# Size, placement and shape of rough resist pillars: an inverse problem

## Problem

A model array of metal-oxide resist pillars has strong pillar-to-pillar size variation. Each pillar $j$ has one closed edge $r_j(\theta)$, with radius and angle taken from its design grid point. The mean diameter of the ensemble, $D_0=2R_0$, and the grid are known.

The following values are made for the exercise and rounded to 0.01 nm. They come from the same $N=$ 400 pillars, with $D_0=$ 30 nm.

| Datum | Symbol | Value (nm) |
|---|---|---|
| standard deviation of the mean diameter | $s_D$ | 3.07 |
| standard deviation of one centroid coordinate | $s_c$ | 0.37 |
| standard deviation of the edge radius | $s_e$ | 1.68 |

With $D_j$ the mean diameter and $(x_j,y_j)$ the centroid relative to the grid point, the data are defined by

$$s_D^2=\frac1N\sum_j(D_j-D_0)^2,\qquad s_c^2=\frac1{2N}\sum_j(x_j^2+y_j^2),$$

$$s_e^2=\frac1N\sum_j\frac1{2\pi}\int_0^{2\pi}(r_j-R_0)^2\,d\theta .$$

**Model.** The edge deviation is a common radius offset plus local roughness:

$$r_j(\theta)-R_0=g_j+u_j(\theta).$$

- $g$ and $u$ have zero mean and are independent of each other.
- $g$ has variance $G=\sigma_g^2$.
- $u$ is rotationally invariant, with covariance at angular separation $\varphi$

$$C_u(\varphi)=v\,\frac{1-q^2}{1-2q\cos\varphi+q^2},\qquad 0<q<1 .$$

**Find** the offset spread $\sigma_g$, the local roughness $\sigma_u=\sqrt{C_u(0)}$ and the correlation parameter $q$, with their errors.

## 1. Sum rule

Expand the edge deviation of one pillar:

$$r(\theta)-R_0=a_0+\sum_{n\ge1}(a_n\cos n\theta+b_n\sin n\theta).$$

**Variance.** Rotational invariance makes the covariance a function $C(\varphi)$ of the angular difference. It is even in $\varphi$, so

$$C(\varphi)=V+\sum_{n\ge1}S_n\cos n\varphi .$$

Projection on the modes gives $\mathrm{var}\,a_0=V$ and $\mathrm{var}\,a_n=\mathrm{var}\,b_n=S_n$, with all covariances between different coefficients zero. Convention: $S_n$ is the variance of mode $n$ at a fixed angle, since

$$\mathrm{var}(a_n\cos n\theta+b_n\sin n\theta)=S_n(\cos^2n\theta+\sin^2n\theta)=S_n .$$

At $\varphi=0$ the edge variance is $C(0)=V+S_1+\sum_{n\ge2}S_n$.

**Size.** The mean diameter is twice the angular mean of $r$:

$$D=2(R_0+a_0),\qquad V=\frac{\mathrm{var}\,D}{4} .$$

This step needs no small $a_0$.

**Placement.** Write $r=\mathcal R+\varepsilon(\theta)$, where $\mathcal R=R_0+a_0>0$ is the pillar's own mean radius and $\varepsilon$ holds the modes $n\ge1$. The centroid coordinate is

$$x_c=\frac{\tfrac13\int_0^{2\pi}r^3\cos\theta\,d\theta}{\tfrac12\int_0^{2\pi}r^2\,d\theta}.$$

To first order in $\varepsilon/\mathcal R$, the numerator is $\mathcal R^2\int\varepsilon\cos\theta\,d\theta=\pi\mathcal R^2a_1$ and the denominator is $\pi\mathcal R^2$. Hence

$$x_c=a_1,\qquad y_c=b_1 .$$

The radius $\mathcal R$ cancels. Strong size variation therefore leaves the placement term unchanged, provided that $\varepsilon$ is small compared with each pillar's own radius.

**Result.**

$$\boxed{\;\mathrm{var}\,r=\frac{\mathrm{var}\,D}{4}+\mathrm{var}\,x_c+\sum_{n\ge2}S_n\;}$$

One centroid coordinate enters, not the sum over two.

**Same rule for the sample.** Squaring the Fourier series and averaging over $\theta$ gives, for each pillar,

$$\frac1{2\pi}\int_0^{2\pi}(r-R_0)^2d\theta=a_0^2+\frac12\sum_{n\ge1}(a_n^2+b_n^2).$$

Averaged over the pillars, this is the sum rule for the measured $s_D,s_c,s_e$ themselves, to the same order in $\varepsilon/\mathcal R$. It needs no ensemble average.

## 2. From data to the three terms

From here on, $V$, $P$ and $H$ denote the size, placement and shape terms:

$$V=\frac{s_D^2}{4},\qquad P=s_c^2,\qquad H=s_e^2-\frac{s_D^2}{4}-s_c^2 .$$

| Term | Value (nm²) | Share of edge variance (%) |
|---|---|---|
| size $V$ | 2.36 | 83.5 |
| placement $P$ | 0.137 | 4.9 |
| shape $H$ | 0.329 | 11.7 |

The expansion parameter of the centroid step, estimated at the mean radius, is $\sqrt{P+H}/R_0=$ 4.6 %.

## 3. Forward model

The Poisson kernel has the Fourier series

$$\frac{1-q^2}{1-2q\cos\varphi+q^2}=1+2\sum_{n\ge1}q^n\cos n\varphi .$$

The local roughness thus contributes $v$ to the size variance and $S_n=2vq^n$ to mode $n$. The common offset contributes to size alone. With the geometric series,

$$V=G+v,\qquad P=2vq,\qquad H=\sum_{n\ge2}2vq^n=\frac{2vq^2}{1-q}.$$

The total local variance is

$$U=\sigma_u^2=C_u(0)=v\,\frac{1+q}{1-q}=v+P+H .$$

## 4. Inversion

The ratio $H/P=q/(1-q)$ contains neither $v$ nor $G$. Solving in turn for $q$, $v$ and $G$:

$$q=\frac{H}{H+P},\qquad v=\frac{P}{2q}=\frac{P(H+P)}{2H},\qquad G=V-v .$$

For $P,H>0$ this gives one solution with $0<q<1$. A real offset spread also requires $V\ge v$, which these data satisfy.

Values:

- $q=$ 0.706
- $v=$ 0.0969 nm²
- $\sigma_g=\sqrt G=$ 1.50 nm
- $\sigma_u=\sqrt U=$ 0.750 nm

The local roughness supplies 4.1 % of the size variance. Assigning all of $V$ to the common offset would overstate $G$ by $v$.

Three data fix three parameters, so the fit leaves no degree of freedom. A fourth datum can test the model: it predicts $S_2=qP$, a standard deviation of 0.311 nm for mode 2 at a fixed angle.

## 5. Errors from rounding

**Premise.** The three rounding errors are independent and uniform over one step $\delta=$ 0.01 nm. Each has variance

$$\frac1\delta\int_{-\delta/2}^{\delta/2}z^2\,dz=\frac{\delta^2}{12}.$$

They are carried through to first order.

**Shape term.**

$$dH=2s_e\,ds_e-\tfrac12s_D\,ds_D-2s_c\,ds_c .$$

A relative error in $s_e$ enters $H$ multiplied by $2s_e^2/H=$ 17. This factor grows with $G$ at fixed local roughness, because $s_e^2=G+U$ while $H$ stays the same.

**Correlation parameter.** From $q=H/(H+P)$,

$$dq=q(1-q)\left(\frac{dH}{H}-\frac{dP}{P}\right).$$

With $dP=2s_c\,ds_c$ the sensitivities are

$$\frac{\partial q}{\partial s_e}=\frac{2q(1-q)s_e}{H},\qquad
\frac{\partial q}{\partial s_D}=-\frac{q(1-q)s_D}{2H},$$

$$\frac{\partial q}{\partial s_c}=-2q(1-q)\left(\frac{s_c}{H}+\frac1{s_c}\right).$$

**Variances.** Put $t=P/H$. Then $v=\tfrac12(P+P^2/H)$ and

$$dv=\left(\tfrac12+t\right)dP-\tfrac12t^2\,dH .$$

Insert $dP$ and $dH$ into $G=V-v$:

$$\frac{\partial G}{\partial s_e}=t^2s_e,\qquad
\frac{\partial G}{\partial s_D}=\frac{s_D}2\left(1-\frac{t^2}2\right),\qquad
\frac{\partial G}{\partial s_c}=-s_c(1+t)^2 .$$

Since $U=s_e^2-G$,

$$\frac{\partial U}{\partial s_e}=(2-t^2)s_e,\qquad
\frac{\partial U}{\partial s_D}=-\frac{\partial G}{\partial s_D},\qquad
\frac{\partial U}{\partial s_c}=-\frac{\partial G}{\partial s_c}.$$

For each quantity, the rounding variance is $\delta^2/12$ times the sum of its squared sensitivities. The standard deviations follow from $d\sigma_g=dG/(2\sigma_g)$ and $d\sigma_u=dU/(2\sigma_u)$.

## 6. Errors from the finite number of pillars

**Premises.** The pillars are statistically independent, and the moments of $g$ and $u$ up to fourth order are Gaussian. Then $\mathrm{var}(a_n^2)=2S_n^2$, and squares of different coefficients are uncorrelated.

**Three terms.** The size term averages $N$ squares; the placement term averages $2N$:

$$\mathrm{var}\,V=\frac{2V^2}{N},\qquad \mathrm{var}\,P=\frac{P^2}{N}.$$

By the sample sum rule, $H$ is the average of $\tfrac12\sum_{n\ge2}(a_n^2+b_n^2)$. Therefore

$$\mathrm{var}\,H=\frac1N\sum_{n\ge2}S_n^2=\frac{4v^2q^4}{N(1-q^2)}=\frac{H^2}{N}\,\frac{1-q}{1+q}.$$

The sampling errors of $V$, $P$ and $H$ are mutually uncorrelated. In particular, the size fluctuation common to $s_e^2$ and $s_D^2/4$ cancels in $H$.

**The cancellation needs a common set.** If $s_e$, $s_D$ and $s_c$ came from three separate sets of $N$ pillars, their errors would add instead:

$$\mathrm{var}\,H_{\rm sep}=2\,\frac{2V^2+P^2}{N}+\frac{H^2}{N}\,\frac{1-q}{1+q}.$$

The relative sampling error of $H$ is 2.1 % for the common set and would be 72 % for separate sets.

**Parameters.** Insert the variances into the differentials of section 5:

$$\mathrm{var}\,q=\frac{q^2(1-q)^2}{N}\left(1+\frac{1-q}{1+q}\right)=\frac{2q^2(1-q)^2}{N(1+q)},$$

$$\mathrm{var}\,G=\mathrm{var}\,V+\left(\tfrac12+t\right)^2\mathrm{var}\,P+\left(\tfrac12t^2\right)^2\mathrm{var}\,H,$$

$$\mathrm{var}\,U=\left(\tfrac32+t\right)^2\mathrm{var}\,P+\left(1-\tfrac12t^2\right)^2\mathrm{var}\,H .$$

The last line uses $U=v+P+H$. The offset variance $G$ appears in neither $\mathrm{var}\,q$ nor $\mathrm{var}\,U$: with a common set, size variation does not add to the sampling error of the local parameters.

## 7. Result

Rounding and sampling errors are taken as independent, so their variances add. All errors are one standard deviation.

| Parameter | Value | Rounding | Sampling | Combined |
|---|---|---|---|---|
| $\sigma_g$ (nm) | 1.503 | 0.0015 | 0.0555 | 0.055 |
| $\sigma_u$ (nm) | 0.750 | 0.0066 | 0.0097 | 0.012 |
| $q$ | 0.706 | 0.0081 | 0.0112 | 0.014 |

Sampling is the larger source for all three parameters.

**When rounding takes over.** Keep $q$, $v$, $N$ and $\delta$ fixed and let $G$ grow. With $s_e^2=G+U$ and $s_D^2/4=G+v$, the rounding variance of $q$ is

$$\frac{\delta^2q^2(1-q)^2}{12}\left[\frac{5G+4U+v}{H^2}+4\left(\frac{s_c}{H}+\frac1{s_c}\right)^2\right].$$

Equating it to the sampling variance of $q$ gives

$$G_\times=\frac15\left\{H^2\left[\frac{24}{N\delta^2(1+q)}-4\left(\frac{s_c}{H}+\frac1{s_c}\right)^2\right]-4U-v\right\}.$$

Here $\sqrt{G_\times}=$ 2.43 nm. For a larger offset spread, rounding at the same step contributes more to the error of $q$ than the finite number of pillars does. More pillars then reduce the smaller part of the error, while a finer data step reduces the larger part.

The error of $q$, as one standard deviation, is plotted against the offset spread $\sigma_g$ separately for rounding and sampling, with $q=$ 0.706, $v=$ 0.0969 nm², $N=$ 400 and $\delta=$ 0.01 nm held fixed. The rounding part rises with $\sigma_g$ while the sampling part stays constant, and they cross at $\sqrt{G_\times}$. The present data, at $\sigma_g=$ 1.50 nm, lie on the side where sampling is the larger part.

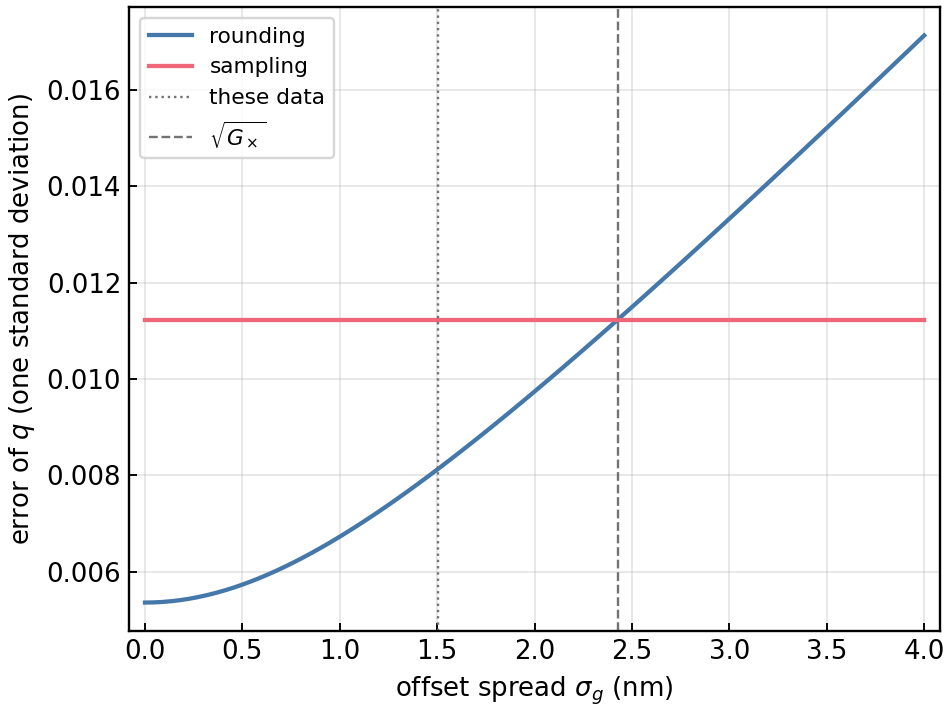

